# How the capacitance floor of a tall line scales

Dear colleague,

For a rectangular wire of width $w$ and thickness $t$, whose underside lies a height $h$ above a grounded plane, the capacitance per length obeys

$$\frac{C}{L}\;\ge\;\varepsilon\left[\frac{w}{h}+\frac4\pi\ln\!\left(1+\frac th\right)\right].$$

The premises are a wire much longer than its cross-section, so that the problem is two-dimensional, a perfectly conducting wire and plane, no other conductors, and one permittivity $\varepsilon=\kappa\varepsilon_0$ throughout the half-space above the plane. Your Ru line has $w=$ 15 nm, $t=$ 60 nm and $h=$ 30 nm. For the dielectric I take an assumed relative permittivity $\kappa=$ 3. Ruthenium enters only as an equipotential, so the numbers below hold for any metal of this shape under the same premises.

## Dimensional analysis

Electrostatics is linear, so $C/L$ does not depend on the voltage. It has the unit of $\varepsilon$, and the remaining quantities are three lengths. Hence

$$\frac{C}{L}=\varepsilon\,F(a,b),\qquad a=\frac wh,\quad b=\frac th .$$

Multiplying $w$, $t$ and $h$ by a common factor $s$ leaves $C/L$ unchanged. Differentiating with respect to $s$ at $s=1$ gives

$$\frac{\partial\ln F}{\partial\ln w}+\frac{\partial\ln F}{\partial\ln t}+\frac{\partial\ln F}{\partial\ln h}=0 .$$

If the resistivity $\rho$ is held fixed, the resistance per length $\rho/(wt)$ scales as $s^{-2}$. The product of resistance and capacitance of a line of fixed length then also scales as $s^{-2}$, and all of that change comes from the resistance.

I write the floor as $B=P+S$, with the plate term $P=a$ and the side term $S=(4/\pi)\ln(1+b)$.

## Where the floor comes from

Let $\mathbf D_0$ be the true displacement field when the wire carries charge $Q$ per length. Let $\mathbf D$ be any other field that has no divergence in the dielectric and the same total flux $Q$ from wire to plane, and that vanishes outside a bounded region. The difference $\boldsymbol\delta=\mathbf D-\mathbf D_0$ carries no net flux out of the wire. With $\mathbf D_0=-\varepsilon\nabla\phi$, the cross term in the energy is

$$\int\frac{\mathbf D_0\cdot\boldsymbol\delta}{\varepsilon}\,dA=-\int\nabla\phi\cdot\boldsymbol\delta\,dA=0 .$$

It vanishes because $\phi$ is constant on the wire and zero on the plane, while the distant boundary contributes nothing: there $\phi$ falls as the inverse distance and $\boldsymbol\delta$ as its square. Therefore

$$\int\frac{D^2}{2\varepsilon}\,dA\;\ge\;\frac{Q^2}{2(C/L)} .$$

This is Thomson's principle. Confining the flux to prescribed tubes can raise the energy at fixed charge but cannot lower it, so it can only lower the capacitance.

Now choose the tubes. Below the wire they are vertical, of length $h$. On each side they are quarter circles centred on the point of the plane directly below the side wall. A tube of radius $r$ starts on the wall at height $r$, with $h<r<h+t$, and reaches the plane after a length $\pi r/2$. Its field is tangential to the tube walls, so no flux leaks between tubes.

Give every tube the same voltage $V$. A tube of width $dr$ and length $\ell$ carries flux $\varepsilon V\,dr/\ell$ and energy equal to half that flux times $V$. Summing over tubes gives energy $QV/2$, and Thomson's principle becomes $C/L\ge Q/V$. The two sides contribute

$$\frac{S}{1}=2\int_h^{h+t}\frac{dr}{\pi r/2}=\frac4\pi\ln\!\left(1+\frac th\right),$$

and the underside contributes $w/h$. That is the stated result.

## Thickness: from linear to logarithmic

For $t\ll h$,

$$S=\frac4\pi\left[\frac th-\frac12\left(\frac th\right)^2+\dots\right].$$

Each added slice of wall first contributes in proportion to its height. The correction is negative because higher slices have longer tubes. For $t\gg h$,

$$S=\frac4\pi\left[\ln\frac th+\frac ht-\frac12\left(\frac ht\right)^2+\dots\right].$$

The floor grows without limit as $t\to\infty$, and so must the capacitance itself.

The two leading forms, $b$ and $\ln b$, never meet, so I locate the crossover by the local exponent

$$n(b)=\frac{d\ln S}{d\ln t}=\frac{b}{(1+b)\ln(1+b)} .$$

With $u=\ln(1+b)$ this is $(1-e^{-u})/u$, which falls steadily from 1 to 0. It passes one half at $t/h=$ 3.92. Your line has $t/h=$ 2 and $n=$ 0.607, on the thin side of that crossover. Even so, the three displayed terms of the thick-wire expansion give $S$ with a relative shortfall of 0.028.

## Width: from fin to plate

As $w\to0$ at fixed $t$ and $h$, the floor tends to $S$, which is not zero: a thin vertical fin keeps its side flux. The leading correction is the plate term, linear in $w$. As $w\to\infty$,

$$B=\frac wh\left[1+\frac4\pi\,\frac hw\ln\!\left(1+\frac th\right)\right],$$

so the side term becomes a relative correction that falls as $1/w$. The terms are equal at

$$w_*=\frac{4h}{\pi}\ln\!\left(1+\frac th\right).$$

For your $t$ and $h$ this is 42.0 nm. The actual width is smaller, so the side walls supply most of the floor.

The same condition, read as a thickness, is

$$t_*=h\left(e^{\pi w/4h}-1\right)=\frac{\pi w}{4}\left(1+\frac{\pi w}{8h}+\dots\right).$$

For your $w$ and $h$ it gives $t_*=$ 14.4 nm. A wire thicker than this has more side flux than bottom flux in the tube construction.

## Height: from near plane to far plane

For $h\ll t$,

$$B=\frac wh+\frac4\pi\left[\ln\frac th+\frac ht+\dots\right].$$

The plate term diverges as $1/h$, and the first correction diverges only logarithmically. For $h\gg t$,

$$B=\frac{w+4t/\pi}{h}-\frac{2t^2}{\pi h^2}+\dots$$

The wire then acts in the floor like a plate of width $w+4t/\pi$. At your dimensions the magnitude of the second term is 0.836 times the first, so the far-plane expansion cut after two terms is of no use there.

The ratio of side to plate term is

$$\frac SP=\frac{4h}{\pi w}\ln\!\left(1+\frac th\right).$$

It rises with $h$, because $\ln(1+b)>b/(1+b)$ for $b>0$. Its limits are 0 for $h\to0$ and $4t/(\pi w)$ for $h\to\infty$. A crossover in $h$ therefore exists only if $t>\pi w/4$. For your cross-section $\pi w/4=$ 11.8 nm, the condition is met, and the crossover lies at $h_*=$ 4.38 nm. Below that height the plate term leads, above it the side term.

## Flux from the top

The quoted floor leaves the top face without flux. Tubes can be added there without disturbing the others. Start a distance $s$ inward from a top edge, with $0<s<w/2$. Follow a quarter circle of radius $s$ about that edge, until the tube stands directly above the edge. Then follow a quarter circle of radius $h+t+s$ about the foot of the wall, down to the plane. The tube keeps its width, and its length is $\tfrac\pi2(h+t+2s)$. Both halves of the top together add

$$T=2\int_0^{w/2}\frac{ds}{\tfrac\pi2(h+t+2s)}=\frac2\pi\ln\!\left(1+\frac{w}{h+t}\right).$$

So $C/L\ge\varepsilon(P+S+T)$, and since $T>0$ the quoted floor is never reached by a wire of finite width.

For $w\ll h+t$,

$$T=\frac{2w}{\pi(h+t)}\left[1-\frac{w}{2(h+t)}+\dots\right],$$

while for $w\gg h+t$,

$$T=\frac2\pi\left[\ln\frac{w}{h+t}+\frac{h+t}{w}+\dots\right].$$

The top term overtakes the side term when $1+w/(h+t)=(1+t/h)^2$. For your $t$ and $h$ that requires a width of 720 nm.

## Numbers for the Ru line

| Contribution | Value in units of $\varepsilon$ |
|---|---|
| Plate, $P$ | 0.500 |
| Sides, $S$ | 1.40 |
| Quoted floor, $P+S$ | 1.90 |
| Top, $T$ | 0.0981 |
| Extended floor, $P+S+T$ | 2.00 |

With the assumed $\kappa$, the quoted floor is $C/L\ge$ 5.04 × 10⁻¹¹ F/m.

The logarithmic sensitivities of the quoted floor follow by differentiation:

$$\frac{\partial\ln B}{\partial\ln w}=\frac{w/h}{B},\qquad
\frac{\partial\ln B}{\partial\ln t}=\frac{4}{\pi B}\,\frac{t}{h+t},$$

and the one for $h$ is minus their sum. Here they are 0.263 for $w$, 0.447 for $t$ and −0.710 for $h$. A small relative change of the dielectric height thus moves the floor more than the same relative change of either wire dimension. These are slopes of the floor, not of the capacitance.

## How far the capacitance can lie above the floor

Thomson's principle also shows that enlarging a conductor cannot reduce its capacitance. Take the true field of the smaller conductor and delete the part inside the larger one. What remains is an allowed trial field for the larger conductor, with the same charge and no more energy. Circles inside and around the rectangle therefore bracket its capacitance.

For a circular wire of radius $R$ with its axis at height $H>R$, place line charges $\pm\lambda$ at heights $\pm\sqrt{H^2-R^2}$. The plane is then at zero potential. Writing $H=R\cosh\xi$, the distances from any point of the circle to the negative and positive charges have the ratio $e^{\xi}$. The circle is an equipotential at $V=\lambda\xi/(2\pi\varepsilon)$, and

$$\frac{C_{\rm circ}}{\varepsilon L}=\frac{2\pi}{\operatorname{arcosh}(H/R)} .$$

For $w<t$, the largest inscribed circle in its lowest position has $R=w/2$ and $H=h+w/2$. The circle through the four corners has $R=\tfrac12\sqrt{w^2+t^2}$ and $H=h+t/2$, and for your line it clears the plane. The result is

$$\frac{2\pi}{\operatorname{arcosh}(1+2h/w)}\;\le\;\frac{C}{\varepsilon L}\;\le\;\frac{2\pi}{\operatorname{arcosh}\!\left[(2h+t)/\sqrt{w^2+t^2}\right]} .$$

Numerically, $C/(\varepsilon L)$ lies between 2.74 and 4.90. The lower of these exceeds even the extended tube floor. For your line, then, the tube formula is a valid floor but should not be used as an estimate of the capacitance.

The scaling explains this. For $h\to\infty$ the tube floor falls as $1/h$, whereas the inscribed circle gives $2\pi/\ln(4h/w)$ to leading order. The ratio of the tube floor to the capacitance thus tends to zero. For $h\to0$ the order is reversed: the circle gives $\pi\sqrt{w/h}$ to leading order, and the tubes give $w/h$. With your $w$ and $t$, the quoted floor and the inscribed-circle floor are equal at $h=$ 7.70 nm.

The plot below shows the quoted floor and the two circle bounds against $h$, in units of $\varepsilon$, with $w=$ 15 nm and $t=$ 60 nm held fixed. The capacitance lies between the upper curve and the higher of the two floors. Left of the crossing the tubes give the better floor; right of it the inscribed circle does, and the tube floor drops ever further below both circle bounds.

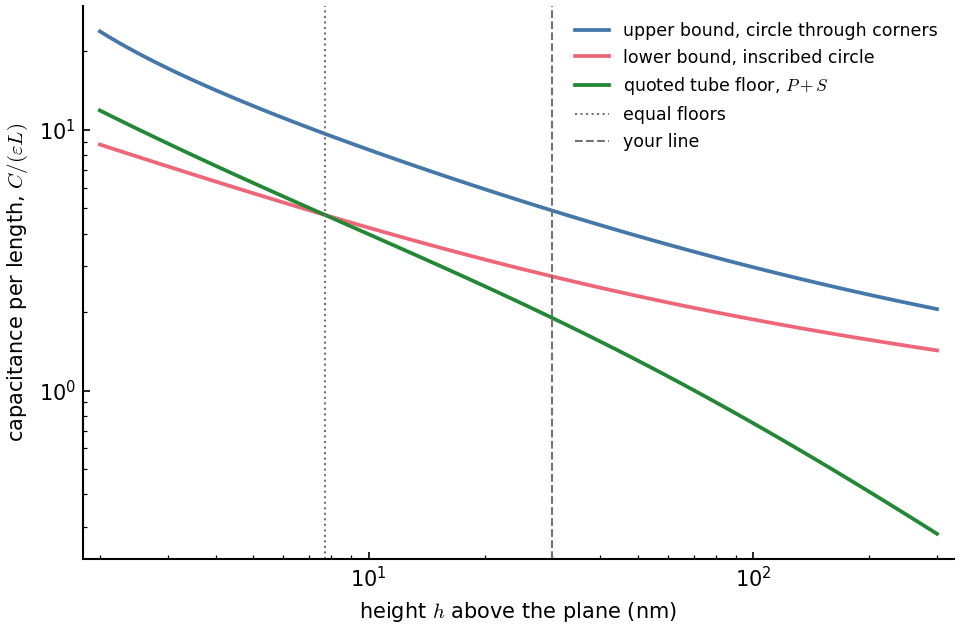

## If air replaces the dielectric above the underside

Suppose the dielectric fills only the layer below height $h$, with air, taken as $\kappa=1$, beside and above the wire. The bottom tubes are unchanged. A side tube of radius $r$ runs a length $r\arcsin(h/r)$ through the dielectric and $r\arccos(h/r)$ through air. Thomson's principle holds for a permittivity that varies in space, and the flux density is constant along each tube, so the lengths add after division by their permittivities. With $x=r/h$,

$$\frac{C}{L}\ge\varepsilon_0\left[\kappa\frac wh+2\int_1^{1+t/h}\frac{dx}{x\left[\arccos(1/x)+\kappa^{-1}\arcsin(1/x)\right]}\right].$$

For $\kappa=1$ the bracket in the denominator is $\pi/2$ and the logarithm returns. For $\kappa>1$ and $t\ll h$, use $\arccos(1/x)\approx\sqrt{2(x-1)}$. The side term in units of $\varepsilon_0$ becomes

$$\frac{4\kappa}{\pi}\left[b-\frac{4\sqrt2}{3\pi}(\kappa-1)\,b^{3/2}+\dots\right].$$

The power $3/2$ replaces the square found in the uniform dielectric: just above the underside, the length of tube in air grows as the square root of the height. The correction would equal the leading term at

$$\frac th=\left[\frac{3\pi}{4\sqrt2\,(\kappa-1)}\right]^2,$$

which is 0.694 for the assumed $\kappa$. Your $t/h$ is larger, so the full integral is needed. It gives a floor of 3.14 × 10⁻¹¹ F/m, which is 0.622 times the quoted floor for the uniform dielectric. The air acts on the side term alone, and at your dimensions that is the larger part of the floor.